# What changes the purge interval between HCl and ammonia?

## Question

In atomic layer deposition of TiN, an exhaust line receives HCl derived from the TiCl₄ step and then, after a nitrogen purge, ammonia. The two gases can deposit ammonium chloride. How does the shortest purge that prevents this deposit respond if we

1. double the exhaust volume,
2. double the ammonia flow,
3. double the total flow by adding nitrogen,
4. heat the line,
5. shorten the ammonia pulse,
6. let the ammonia stream carry some HCl?

Each change starts from the same baseline.

## Model

The results hold under the following premises, except where a change replaces one.

- The gas is ideal and well mixed in a volume $V$, at total pressure $P$ and at the wall temperature $T$.
- Nitrogen keeps the total molar flow $\dot n$ constant when streams are switched. With gas constant $R$, the pumping speed is $S=\dot nRT/P$ and the residence time is $\tau=V/S$.
- Stream A supplies HCl and stream B supplies NH₃. Their molar flows $\dot n_i$ define the inlet partial pressures $p_i=\dot n_iRT/S$, with $i=A,B$.
- We treat one switch. Initially the volume holds HCl at $p_A$ and no ammonia. Stream A stops, nitrogen flows for a time $t$, and then B is admitted and left on.
- The wall starts clean and adsorbs neither gas. The model has one reaction, $\mathrm{NH_3+HCl\rightleftharpoons NH_4Cl(s)}$. Solid forms when the product $\Pi=p_{\mathrm{HCl}}\,p_{\mathrm{NH_3}}$ exceeds the equilibrium value $K(T)$, and not otherwise.

For a constant dissociation enthalpy $\Delta H>0$, the van 't Hoff equation gives

$$K(T)=K_0\exp\left[\frac{\Delta H}{R}\left(\frac1{T_0}-\frac1T\right)\right].\tag{1}$$

## The baseline interval

While no solid forms, each partial pressure $p$ relaxes towards its inlet value according to $\tau\,dp/du=p_{\mathrm{in}}-p$. Count the time $u$ from the admission of B and write $x=e^{-u/\tau}$. Then

$$p_{\mathrm{HCl}}=p_Ae^{-t/\tau}x,\qquad p_{\mathrm{NH_3}}=p_B(1-x).$$

Since $x(1-x)=\tfrac14-(x-\tfrac12)^2$, the product peaks at $x=\tfrac12$, that is at $u=\tau\ln2$, with

$$\Pi_{\max}=\tfrac14\,p_Ap_B\,e^{-t/\tau}.\tag{2}$$

Salt is avoided if $\Pi_{\max}\le K$, which requires $t\ge t_*$, where

$$t_*=\max[0,\ \tau L],\qquad L=\ln\frac{p_Ap_B}{4K}.\tag{3}$$

The baseline, marked by subscript 0, has $V$ = 0.01 m³, $S$ = 0.005 m³/s, $P$ = 200 Pa, $T_0$ = 350 K, $p_A$ = 4 Pa and $p_B$ = 50 Pa. For the salt we assume $K_0$ = 0.05 Pa² and $\Delta H$ = 180 kJ/mol, so the purge times below belong to this model. These inputs give $\tau_0$ = 2 s, $L_0$ = 6.91 and a shortest purge $t_0$ = 13.82 s.

Equation (3) splits the purge into a time scale $\tau$ and a required number $L$ of residence times. For $L>0$, small changes obey

$$dt_*=t_*\frac{d\tau}{\tau}+\tau\left(\frac{dp_A}{p_A}+\frac{dp_B}{p_B}-\frac{dK}{K}\right).\tag{4}$$

To predict a response, we therefore ask whether the change acts on $\tau$, on $L$ or on both.

## 1. Double the volume

**Reasoning.** At fixed pumping speed and flows, the inlet pressures stay the same. The same number of residence times is needed and each lasts twice as long, so the purge should double.

**Calculation.** With $\tau=2\tau_0$ and $L=L_0$, we get $t_*=2t_0$ = 27.63 s.

## 2. Double the ammonia flow

**Reasoning.** Let the extra ammonia replace nitrogen, so that $\tau$ is unchanged. Twice the ammonia tolerates half the leftover HCl. The purge should grow by one half-life of the HCl decay.

**Calculation.** Doubling $p_B$ adds $\ln2$ to $L$, so $t_*=t_0+\tau_0\ln2$ = 15.20 s. This is an increase of 10 %. Doubling $p_A$ has the same effect, because (3) contains the product $p_Ap_B$.

## 3. Double the total flow with nitrogen

**Reasoning.** The molar flows of HCl and ammonia are unchanged, and the answer depends on what else is held fixed.

- (a) At fixed pumping speed, the total pressure doubles and the mole fractions halve. Neither the inlet partial pressures nor $\tau$ change, so there should be no effect.
- (b) At fixed total pressure, $S$ doubles. The volume is flushed twice as fast and both reactants are diluted, so the purge should fall to less than half.
- (c) At fixed total pressure, with the extra nitrogen confined to the purge, flushing is faster but the streams are undiluted. The purge should halve.

**Calculation.** In (a), $t_*=t_0$. In (b), $\tau$, $p_A$ and $p_B$ all halve, so $t_*=\tfrac12\tau_0(L_0-\ln4)$ = 5.52 s. In (c), the factor $e^{-t/\tau}$ in (2) becomes $e^{-2t/\tau_0}$, so $t_*=t_0/2$ = 6.91 s.

## 4. Heat the line by 20 K

**Reasoning.** At fixed total pressure and molar flows, $p_i=P\dot n_i/\dot n$ is unchanged. The gas expands, so $\tau\propto1/T$, and $K$ rises. Both effects shorten the purge. Equations (1) and (4) give the initial slope

$$\frac{dt_*}{dT}=-\frac{t_0}{T_0}-\frac{\tau_0\Delta H}{RT_0^2}.$$

The two terms have magnitudes 0.039 s/K and 0.35 s/K, so the rise in $K$ dominates. Linear extrapolation predicts a saving of 7.9 s.

**Calculation.** At 370 K, $K$ has grown by a factor of 28.3. Now $L$ = 3.56 and $\tau$ = 1.89 s, giving $t_*$ = 6.74 s, a saving of 7.07 s. Setting $L=0$ gives the temperature $T_c$ at and above which no purge is needed:

$$\frac1{T_c}=\frac1{T_0}-\frac{RL_0}{\Delta H}.$$

For the model, $T_c$ = 394 K.

The wall temperature $T$ is varied in the plot, which shows $t_*$ for the baseline and for changes 1, 2 and 3b, with $P$ = 200 Pa and the molar flows held fixed along each curve. Doubling the volume acts only on $\tau$, so it doubles the purge but leaves $T_c$ unchanged. Changes in $L$ move the temperature at which the purge vanishes: up for doubled ammonia, and down for dilution with nitrogen.

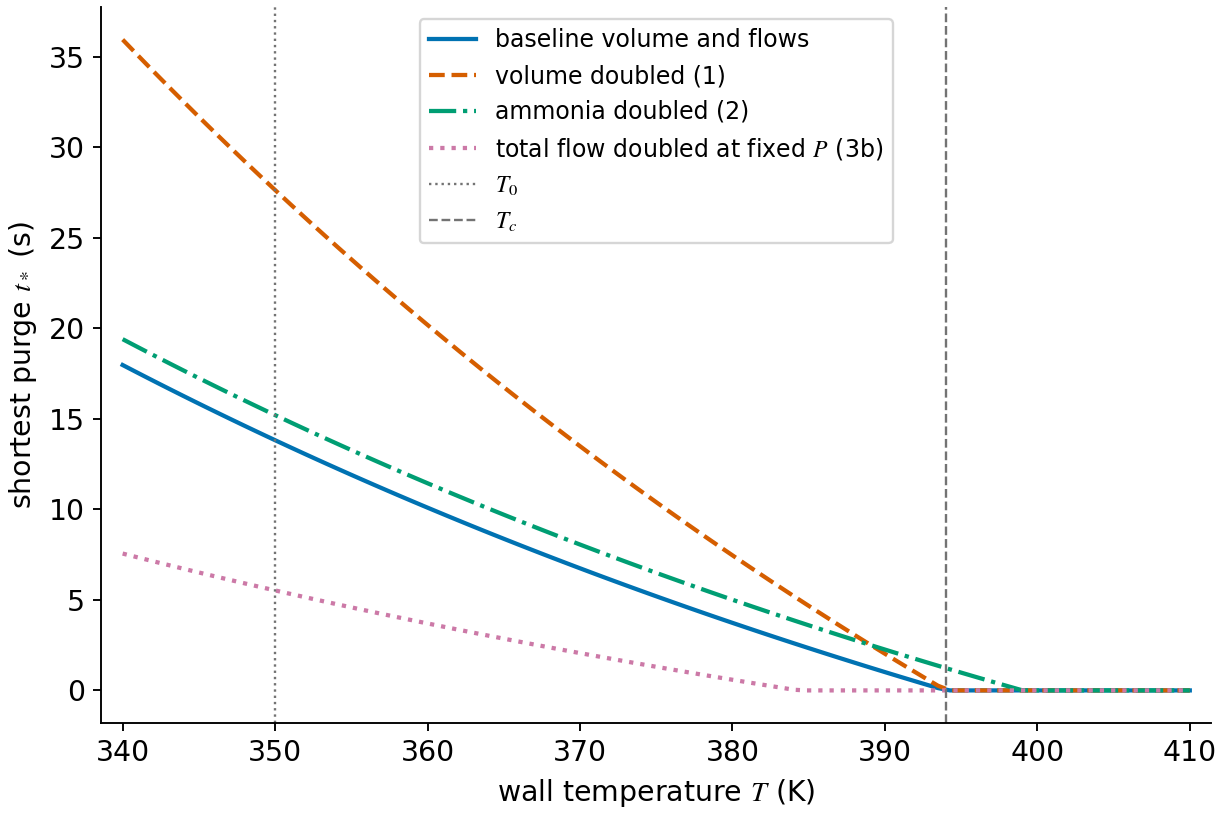

## 5. Shorten the ammonia pulse to 0.2 s

**Reasoning.** Once B stops, both partial pressures decay and the product falls. A pulse of length $w\ge\tau_0\ln2$ = 1.39 s still reaches the peak (2), so its length has no effect. A shorter pulse ends before that peak and needs less purge. To first order in $w/\tau_0$, the factor $\tfrac14$ is replaced by $w/\tau_0$, which predicts a saving of $\tau_0\ln[\tau_0/(4w)]$ = 1.8 s.

**Calculation.** The largest product occurs at the end of the pulse, where $x=x_w=e^{-w/\tau_0}$. Hence

$$t_*=\max\left[0,\ t_0+\tau_0\ln\big(4x_w(1-x_w)\big)\right],$$

which gives 11.68 s, a saving of 2.13 s.

## 6. Let the ammonia stream carry HCl

**Reasoning.** Suppose that B also brings HCl at inlet pressure $p_C$, and define $f=p_Cp_B/K_0$. The extra HCl raises the product throughout the ammonia step, so the purge must lengthen. At long times the product tends to $p_Cp_B$, whatever the purge. For $f>1$, no purge prevents salt.

**Calculation.** Write $a=p_Ae^{-t/\tau_0}$ and $y=1-x$. The balance gives $p_{\mathrm{HCl}}=a(1-y)+p_Cy$, so

$$\Pi=p_B\,y\,[a-(a-p_C)y].$$

For $a>2p_C$, this peaks at $y=a/[2(a-p_C)]<1$ with the value $p_Ba^2/[4(a-p_C)]$. Equating the peak to $K_0$ gives a quadratic in $a$. For $f<1$, its root with $a>2p_C$ is

$$a=\frac{2K_0}{p_B}\left(1+\sqrt{1-f}\right).$$

Because $\Pi$ increases with $a$, this is the largest permitted leftover pressure, and

$$t_*=t_0+\tau_0\ln\frac{2}{1+\sqrt{1-f}}.$$

For $f=3/4$, $t_*$ = 14.39 s. As $f$ approaches 1, the extra time approaches $\tau_0\ln2$. The limit $f=1$ corresponds to $p_C$ = 0.0010 Pa, or 0.025 % of $p_A$. Beyond it, with B left on, avoiding salt requires a higher $K$ or a lower $p_Cp_B$.

## Answers

| Change | Acts on | Shortest purge (s) | Shift (s) |
|---|---|---|---|
| Baseline | | 13.82 | |
| 1. Volume doubled | $\tau$ | 27.63 | +13.82 |
| 2. Ammonia doubled | $p_B$ | 15.20 | +1.39 |
| 3a. Flow doubled at fixed $S$ | neither $\tau$ nor $L$ | 13.82 | 0 |
| 3b. Flow doubled at fixed $P$ | $\tau$, $p_A$, $p_B$ | 5.52 | −8.29 |
| 3c. Purge flow doubled at fixed $P$ | $\tau$ during the purge | 6.91 | −6.91 |
| 4. Line heated by 20 K | $K$, $\tau$ | 6.74 | −7.07 |
| 5. Ammonia pulse of 0.2 s | peak product | 11.68 | −2.13 |
| 6. HCl in stream B, $f=3/4$ | peak product | 14.39 | +0.58 |